\section*{Response of the cell method on a model graphene sheet}

If I change the sheet size, the cutoff, the cell size, the dimension or the order of the atoms, one at a time, which way does the work of a linked-list neighbour search move, and how far?

\subsection*{Premises and baseline}

I place $N$ atoms in a periodic square ($d=2$) or cube ($d=3$) of side $L$. A pair whose minimum-image distance is below the cutoff $r_c$ is a hit. I divide the box into $M^d$ cells of side $\ell=L/M$ and keep a linked list of the atoms in each. Atoms whose cell indices differ cyclically by more than $m$ along an axis are more than $m\ell$ apart. For $m\ell\ge r_c$, all partners that give an atom a hit therefore lie in the stencil, the block of $(2m+1)^d$ cells centred on its own. I require $M\ge 2m+1$, which makes these cells distinct and gives $L>2r_c$. Each unordered pair within a stencil is checked once.

Until the last section I take the positions as independent and uniform. Each of the $P=N(N-1)/2$ pairs is then checked with probability $(2m+1)^d/M^d$ and is a hit with probability $v_dr_c^d/L^d$, where $v_2=\pi$ and $v_3=4\pi/3$. With $\rho=N/L^d$, the mean numbers of checks and hits are
\begin{equation}
C=P\,\frac{(2m+1)^d}{M^d}=\frac{(2m+1)^d}{2}\,\rho\,\ell^d\,(N-1),
\qquad H=P\,\frac{v_dr_c^d}{L^d}.
\label{eq:counts}
\end{equation}
I define the hit fraction $f$ and the gain $G$ over checking all pairs by
\begin{equation}
f=\frac{H}{C}=\frac{v_d}{(2m+1)^d}\left(\frac{r_c}{\ell}\right)^d,
\qquad G=\frac{P}{C}=\left(\frac{M}{2m+1}\right)^d.
\label{eq:ratios}
\end{equation}
For $m=1$ I use the finest allowed grid, $M=\lfloor L/r_c\rfloor$. In two dimensions with $\ell=r_c$ this gives $C=\frac92\rho r_c^2(N-1)$ and $f=\pi/9=0.349$.

My model sheet has the density of a flat honeycomb, $\rho_0=4/(3\sqrt3\,a^2)$, with an assumed bond length $a=0.14$ nm and an assumed cutoff $r_c=0.5$ nm; all numbers below belong to this model. I choose $m=1$ and $L=20\,r_c$, and round $\rho_0L^2$ to $N=3928$. The baseline has 44.2 checks and 15.4 hits per atom, and $G=44.4$.

\subsection*{1. I change the size of the sheet}

\emph{Reasoning.} Doubling $L$ at fixed density leaves the surroundings of each atom unchanged and quadruples $N$. I expect about four times the checks against sixteen times the pairs, at the same hit fraction.

\emph{Calculation.} With $N\to4N$ and $M\to2M$, Eq.~(\ref{eq:counts}) gives
\begin{equation}
\frac{C'}{C}=\frac{4N-1}{N-1}=4.001,
\end{equation}
where a prime marks the changed system. The gain rises fourfold to 178, and $f$ stays at $\pi/9$. Shrinking the sheet removes the gain: for $3r_c\le L<4r_c$ I have $M=3$, the stencil covers the box, and $G=1$. The saving begins at $L=4r_c$, with $G=16/9$.

\subsection*{2. I change the cutoff by $\delta=\pm2\,\%$}

\emph{Reasoning.} Hits scale with the area of the cutoff disc and should move by about $\pm4.0\,\%$. Checks depend on $r_c$ through the integer $M$. The baseline cells are as small as allowed, so the longer cutoff costs a row and a column of cells and should raise $C$ by about $2/M=10\,\%$. The shorter cutoff should be too small a change to admit another row. I therefore expect $f$ to fall in both directions.

\emph{Calculation.} Equations (\ref{eq:counts}) and (\ref{eq:ratios}) give
\begin{equation}
M'=\left\lfloor\frac{L}{(1+\delta)r_c}\right\rfloor,\qquad
\frac{C'}{C}=\left(\frac{M}{M'}\right)^2,\qquad
\frac{H'}{H}=(1+\delta)^2.
\end{equation}
For the longer cutoff $M'=19$. Checks rise by 10.8\,\%, hits rise by 4.04\,\%, and $f$ falls by 6.10\,\% to 0.328. For the shorter cutoff $M'=20$, so the checks are unchanged, while hits and $f$ both fall by 3.96\,\%. Both signs follow from
\begin{equation}
f=\frac{\pi}{9}\left(\frac{\lfloor L/r_c\rfloor}{L/r_c}\right)^2\le\frac{\pi}{9}.
\label{eq:bound}
\end{equation}
At fixed $N$ the counts depend on the lengths through $L/r_c$, so rescaling the sheet by $1/(1+\delta)$ has the same effect as rescaling the cutoff by $1+\delta$.

\subsection*{3. I subdivide the cells}

\emph{Reasoning.} With $\ell=r_c/m$ the searched square has side $(2+1/m)r_c$, and the hits are unchanged. Going to $m=2$ removes $11/36$ of the checks, but the stencil grows from 9 cells to 25. The checks level off at large $m$ while the cell count grows as $m^2$, so I expect a best subdivision once visiting a cell costs time.

\emph{Calculation.} Equation (\ref{eq:ratios}) becomes
\begin{equation}
f=\frac{\pi m^2}{(2m+1)^2},
\end{equation}
which rises towards $\pi/4$. I measure time in units of one distance check, charge an assumed $b=1$ per cell visit, and charge nothing else. Each atom visits its own cell and half of the other stencil cells. With $n=(N-1)r_c^2/L^2=9.82$, the time per atom and its derivative are
\begin{equation}
w=\frac{(2m+1)^2}{2m^2}\,n+\frac{(2m+1)^2+1}{2}\,b,\qquad
\frac{dw}{dm}=(2m+1)\left(2b-\frac{n}{m^3}\right).
\end{equation}
The derivative changes sign once, at the minimum $m_*=(n/2b)^{1/3}=1.70$.

\begin{center}
\begin{tabular}{ccccc}
$m$ & stencil cells & $f$ & $C/N$ & $w$ \\
\hline
1 & 9 & 0.349 & 44.2 & 49.2 \\
2 & 25 & 0.503 & 30.7 & 43.7 \\
3 & 49 & 0.577 & 26.7 & 51.7 \\
4 & 81 & 0.621 & 24.9 & 65.9 \\
\end{tabular}
\end{center}

The best integer is $m=2$, which saves 30.6\,\% of the checks and 11.2\,\% of the time. Since $w(1)-w(2)=11n/8-8b$, the sign of this response reverses for $b>1.69$.

I may prune a stencil cell whose closest approach to the central cell is at least $r_c=m\ell$. The corner cells are the farthest, at $\sqrt2\,(m-1)\ell$, so pruning first acts at $m=4$. There it removes the four corners, leaves 77 cells and raises $f$ from 0.621 to 0.653.

\subsection*{4. I add a third dimension}

\emph{Reasoning.} If the atoms fill a cube with $\ell=r_c$, the third axis multiplies the searched region by $3r_c$, whereas the ball is $\frac43r_c$ times the disc. I expect $f$ to fall to $4/9$ of its value. A flat sheet placed in the same cube, parallel to a face, gains neither partners nor checks, so its hit fraction should stay put.

\emph{Calculation.} For the filled cube with $m=1$, Eqs.~(\ref{eq:counts}) and (\ref{eq:ratios}) give
\begin{equation}
C=\frac{27}{2}\,\rho r_c^3\,(N-1),\qquad f=\frac{4\pi/3}{27}=0.155.
\end{equation}
The gain $(M/3)^3$ again exceeds one from $L=4r_c$ on. Cells of side $r_c/m$ give, before pruning,
\begin{equation}
f=\frac{4\pi}{3}\,\frac{m^3}{(2m+1)^3},
\end{equation}
which is 0.268 at $m=2$. A flat sheet parallel to a cube face occupies one layer of cells, so it keeps $C$, $H$ and $f=\pi/9$. Its visits per atom at $m=1$ rise from 5 to 14, however, and $w$ rises by 18.3\,\%.

\subsection*{5. I put the atoms on the honeycomb}

I now take an unbounded honeycomb with cells of side $r_c$, align the $x$ axis and the grid with a bond, and average over uniformly random shifts of the grid. Let $z$ be the number of neighbours within $r_c$ and $c$ the mean number of checks per atom, so that $f=z/(2c)$.

\emph{Reasoning.} Independent points give an atom $\pi\rho_0r_c^2=30.8$ partners in its disc and $9\rho_0r_c^2=88.4$ in its stencil. On the lattice the density around an atom includes that atom, so I expect the stencil count to drop by about one. The disc count changes by whole shells as the cutoff grows, so $f$ may lie on either side of $\pi/9$.

\emph{Calculation.} Consider a pair separated by $ur_c$ along an axis, with $u\ge0$ and the first atom at fraction $s$ of its cell. The cell indices differ by at most one if $s+u<2$. Averaging over $s$ between 0 and 1, independently for both axes, gives
\begin{equation}
g(u)=\min\{1,\max(0,2-|u|)\},\qquad
c=\frac12\sum_{(x,y)\ne(0,0)}g(x/r_c)\,g(y/r_c).
\end{equation}
The sum runs over the integer combinations of $a(3/2,\pm\sqrt3/2)$ and the same points shifted by $(a,0)$. The other sublattice sees the opposite vectors and gives the same sum, because $g$ is even.

The shells at $r^2/a^2=1,3,4,7,9,12,13$ hold $3,6,3,6,6,6,6$ atoms. With $r_c^2/a^2=12.8$ I find $z=30$ and $2c=87.5$. Hence $f=0.343$, which is 1.7\,\% below $\pi/9$.

If I now lengthen the cutoff by 2\,\% and let the cells follow it, $r_c^2/a^2=13.3$ takes in the seventh shell. The hits jump by 20\,\% while the checks rise by 4.0\,\%, giving $f=0.396$. This exceeds $\pi/9$, so the bound in Eq.~(\ref{eq:bound}), derived for independent uniform positions, does not carry over to the lattice.

The honeycomb's $f$ jumps above $\pi/9$ where the cutoff takes in the sixth shell, at $\delta=-3.0\,\%$, and again at the seventh, at $\delta=0.96\,\%$, and it falls between the jumps. I plot $f$ against the change $\delta$ of the cutoff from 0.5 nm, with $m=1$ and $a=0.14$ nm fixed, for this lattice and for independent uniform positions in the baseline box of side 10 nm. The uniform curve only reaches $\pi/9$ where a whole number of cutoffs fits into $L$, and it drops each time the grid loses a row and a column of cells.

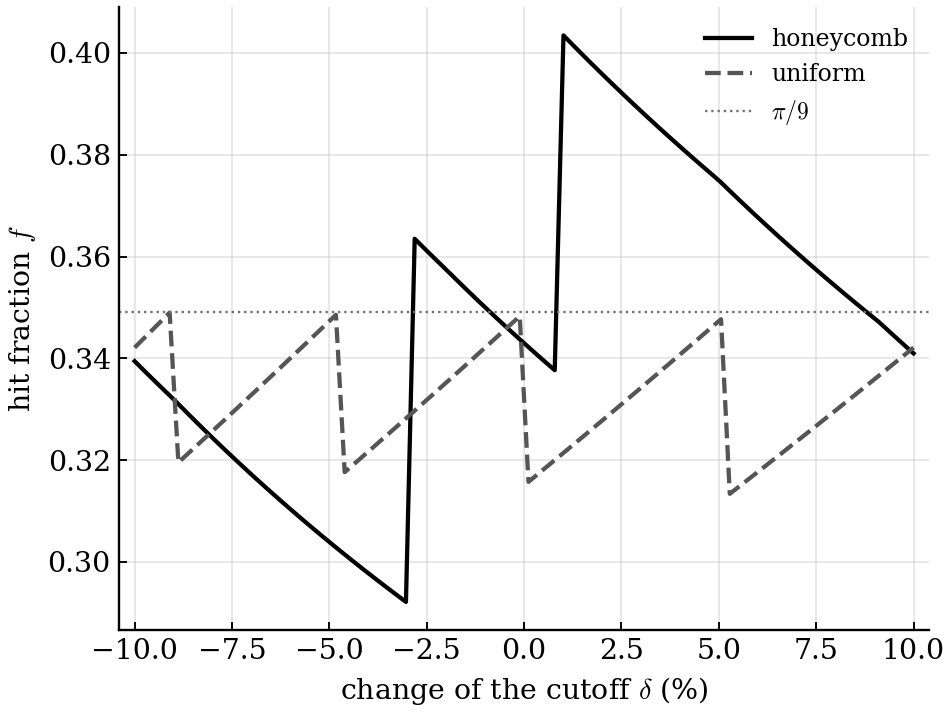

